# The temperature at which a grey-tin front grows fastest

A solder joint of tin with a little germanium is held cold. Grey tin (diamond structure) grows into white tin (tetragonal) behind a moving front. The five problems below find the temperature of greatest front speed and apply it to a model Sn-Ge alloy.

**Conventions and premises.** $T$ is absolute temperature, 273.15 K corresponds to 0 °C, and energies are per mole of atoms. The driving force $D$ is the Gibbs energy of white tin minus that of grey tin, so $D>0$ favours grey tin. The joint is isothermal and free of stress. Both sides of the front have the same germanium mole fraction $c$, and atom transfer across the front controls its speed.

## Problem 1: How does germanium shift the equilibrium temperature?

For pure tin, let $L>0$ be the enthalpy released when white tin becomes grey, and let $T_{00}$ be the equilibrium temperature. Take $L$ and the entropy difference as independent of temperature. Let dissolved germanium have a Gibbs energy lower by a constant $A>0$ in the grey lattice than in the white one. Both solutions have ideal mixing entropy. Find $D(T,c)$ and the temperature $T_0$ at which it vanishes.

**Solution.** For pure tin, $D=L-T\,\Delta S$. Equilibrium at $T_{00}$ gives $\Delta S=L/T_{00}$, so the tin part is $L(1-T/T_{00})$.

The two phases have equal composition, so their ideal mixing entropies cancel in the difference. What remains is the average over the atoms:

$$D=(1-c)\,L\left(1-\frac{T}{T_{00}}\right)+cA .$$

Collect the terms without $T$ into

$$L_c=(1-c)L+cA .$$

Setting $D=0$ then gives

$$T_0=T_{00}\,\frac{L_c}{(1-c)L}=T_{00}\left[1+\frac{cA}{(1-c)L}\right].$$

Since $A>0$, germanium raises $T_0$. Substituting $T_0$ back into $D$ gives

$$D=L_c\left(1-\frac{T}{T_0}\right),\qquad \frac{D}{RT}=\frac{L_c}{R}\left(\frac1T-\frac1{T_0}\right).$$

The alloy therefore obeys the same form of law as pure tin, with $L_c$ in place of $L$ and $T_0$ in place of $T_{00}$.

## Problem 2: What is the front speed?

An atom moves from white to grey over a molar barrier $Q$ with attempt frequency $\nu$. Each net transfer per site advances the front by $\delta$. Take $Q$, $\nu$ and $\delta$ as constants. Find the speed $v$, and its form for $D\ll RT$.

**Solution.** The forward rate is $\nu e^{-Q/(RT)}$. An atom going back starts from a state lower by $D$, so its barrier is $Q+D$ and its rate is $\nu e^{-(Q+D)/(RT)}$. The difference of the two rates, times $\delta$, is the speed:

$$v=\delta\nu\,e^{-Q/(RT)}\left(1-e^{-D/(RT)}\right).$$

This is the *full law*. It gives $v=0$ at $T_0$ and $v>0$ below it.

Write $u=D/(RT)$. For $u\ge 0$,

$$u-\frac{u^2}{2}\le 1-e^{-u}\le u .$$

Replacing the bracket by $u$ therefore overstates the speed by at most the fraction $u/2$ of the replaced value. With the result of Problem 1, this replacement gives the *linear law*

$$v=\delta\nu\,\frac{L_c}{R}\,e^{-Q/(RT)}\left(\frac1T-\frac1{T_0}\right).$$

Cooling has two opposing effects here: it increases the bracket and reduces the exponential.

## Problem 3: Where does the linear law peak?

Find the temperature $T_{\max}$ of greatest speed, show that the stationary point is a maximum, and find the peak speed.

**Solution.** Use the variable $s=1/T-1/T_0$, which is positive below $T_0$ and grows steadily on cooling. A maximum in $s$ is thus a maximum in $T$. Apart from factors independent of temperature,

$$v\propto s\,e^{-Qs/R},\qquad \frac{dv}{ds}\propto e^{-Qs/R}\left(1-\frac{Qs}{R}\right).$$

The derivative is positive for $s<R/Q$ and negative for $s>R/Q$. The speed therefore has a single maximum below $T_0$, at $s=R/Q$:

$$\boxed{\frac1{T_{\max}}=\frac1{T_0}+\frac RQ}$$

Solving for the temperature and for the undercooling gives

$$T_{\max}=\frac{T_0}{1+RT_0/Q},\qquad T_0-T_{\max}=\frac{RT_0^2}{Q+RT_0}.$$

A larger barrier puts the peak closer to $T_0$. The factor $L_c$ scales the speed but leaves the peak position alone, except through $T_0$.

Inserting $s=R/Q$ into the linear law gives the peak speed

$$v_{\max}=\delta\nu\,\frac{L_c}{eQ}\,e^{-Q/(RT_0)} .$$

With $z=Qs/R$, the speed at any temperature below $T_0$ becomes

$$\frac{v}{v_{\max}}=z\,e^{1-z},\qquad z=\frac QR\left(\frac1T-\frac1{T_0}\right).$$

The peak lies at $z=1$.

## Problem 4: How far does the full law move the peak?

Repeat the search for the maximum without replacing $1-e^{-D/(RT)}$ by $D/(RT)$.

**Solution.** In terms of $s$, the full law reads

$$v\propto e^{-Qs/R}-e^{-(Q+L_c)s/R}.$$

Its derivative vanishes when

$$Q\,e^{-Qs/R}=(Q+L_c)\,e^{-(Q+L_c)s/R},\qquad\text{so}\qquad e^{L_cs/R}=1+\frac{L_c}{Q}.$$

Taking the logarithm gives the peak of the full law:

$$\frac1{T_{\rm full}}=\frac1{T_0}+\frac R{L_c}\ln\left(1+\frac{L_c}{Q}\right).$$

For $L_c/Q\to0$ the last term tends to $R/Q$, which recovers the boxed result. For $L_c>0$, the inequality $\ln(1+y)<y$ makes this term smaller than $R/Q$. The full law therefore peaks at a higher temperature than the linear law.

The ratio $L_c/Q$ also controls the error in speed. At the peak of the linear law, $D/(RT)=(L_c/R)(R/Q)=L_c/Q$. By Problem 2, the linear law overstates the speed there by at most the fraction $L_c/(2Q)$ of its own value.

## Problem 5: A dilute Sn-Ge joint in cold storage

A model joint contains 0.5 at.% Ge. Its parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Equilibrium temperature without Ge, $T_{00}$ | 286 K |
| Enthalpy released by tin, $L$ | 2 kJ/mol |
| Preference of Ge for the grey lattice, $A$ | 10 kJ/mol |
| Transfer barrier, $Q$ | 20 kJ/mol |

Assume also that germanium leaves $Q$, $\nu$ and $\delta$ unchanged. Find

1. the shifted equilibrium temperature and the peak temperature,
2. the change that germanium makes to the peak,
3. the temperature window in which the front runs at half its peak speed or faster,
4. the speeds at four storage temperatures.

**Solution, part 1.** Problem 1 gives $L_c=$ 2.04 kJ/mol and

$$T_0=293.2\ \text{K}.$$

The boxed formula then gives

$$T_{\max}=261.3\ \text{K},$$

which is -11.8 °C. The undercooling at the peak is 31.9 K.

The full law of Problem 4 peaks at 262.7 K, higher by 1.4 K. At $T_{\max}$ the linear law overstates the speed by at most 5.1 % of its own value.

**Solution, part 2.** Without germanium, the linear law peaks at 255.6 K. Germanium thus raises $T_0$ by 7.2 K and the peak temperature by 5.7 K. The peak moves less than $T_0$ because, at fixed $Q$,

$$\frac{dT_{\max}}{dT_0}=\left(\frac{T_{\max}}{T_0}\right)^2<1 .$$

The peak speed changes by the factor

$$\frac{v_{\max}(c)}{v_{\max}(0)}=\frac{L_c}{L}\exp\left[\frac QR\left(\frac1{T_{00}}-\frac1{T_0}\right)\right]=1.25.$$

In this model, germanium makes the fastest front faster and lets it occur at a higher temperature.

The alloy curve has the higher peak, lies to the warm side of the pure-tin peak, and is still well above zero where the pure-tin speed vanishes at $T_{00}$. Both curves are linear-law speeds against temperature, divided by the peak speed of the alloy, for 0.5 at.% Ge and for pure tin. The barrier is held at $Q=$ 20 kJ/mol, with $L=$ 2 kJ/mol and $A=$ 10 kJ/mol.

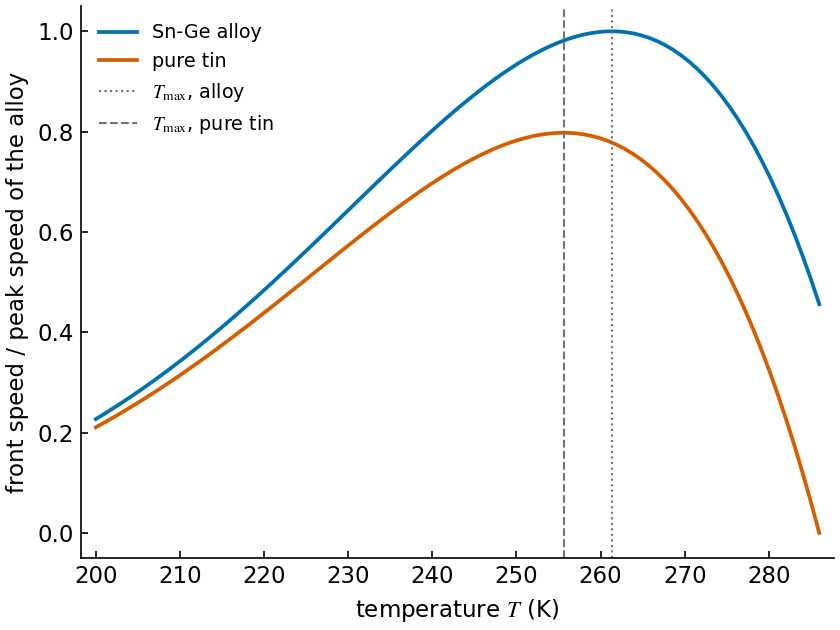

**Solution, part 3.** Half the peak speed requires $z e^{1-z}=1/2$. The left side rises from 0 to 1 as $z$ goes from 0 to 1, then falls towards 0. There are thus two roots, $z_1=$ 0.232 and $z_2=$ 2.68. Each root gives a temperature through

$$\frac1T=\frac1{T_0}+z\,\frac RQ .$$

| Point on the curve | $z$ | $T$ in K | $T$ in °C |
|---|---|---|---|
| Warm half-speed point | 0.232 | 285 | 12.0 |
| Peak | 1 | 261 | −11.8 |
| Cold half-speed point | 2.68 | 221 | −52.1 |

The window extends farther on the cold side of the peak than on the warm side. Cooling a joint from the warm edge to the peak doubles the front speed, so a lower storage temperature does not by itself mean slower growth.

**Solution, part 4.** The relative speed follows from $ze^{1-z}$. To compare the alloy with pure tin at the same temperature, divide their linear laws. The exponentials cancel, and for $T<T_{00}$

$$\frac{v(c)}{v(0)}=\frac{L_c}{L}\,\frac{1/T-1/T_0}{1/T-1/T_{00}} .$$

| Storage temperature in K | $z$ | $v/v_{\max}$ of the alloy | Alloy speed / pure-tin speed |
|---|---|---|---|
| 280 | 0.386 | 0.714 | 2.19 |
| 260 | 1.05 | 0.999 | 1.27 |
| 240 | 1.82 | 0.802 | 1.15 |
| 220 | 2.73 | 0.484 | 1.10 |

The last column grows towards $T_{00}$, where the driving force of pure tin vanishes while that of the alloy remains positive. The shift of $T_0$ therefore has its strongest relative effect at the warm end of the table.

For the model joint, the linear law places the fastest front at 261.3 K. This value rests on the assumed parameters and on $1/T_{\max}=1/T_0+R/Q$, in which $T_0$ is the equilibrium temperature of the alloy.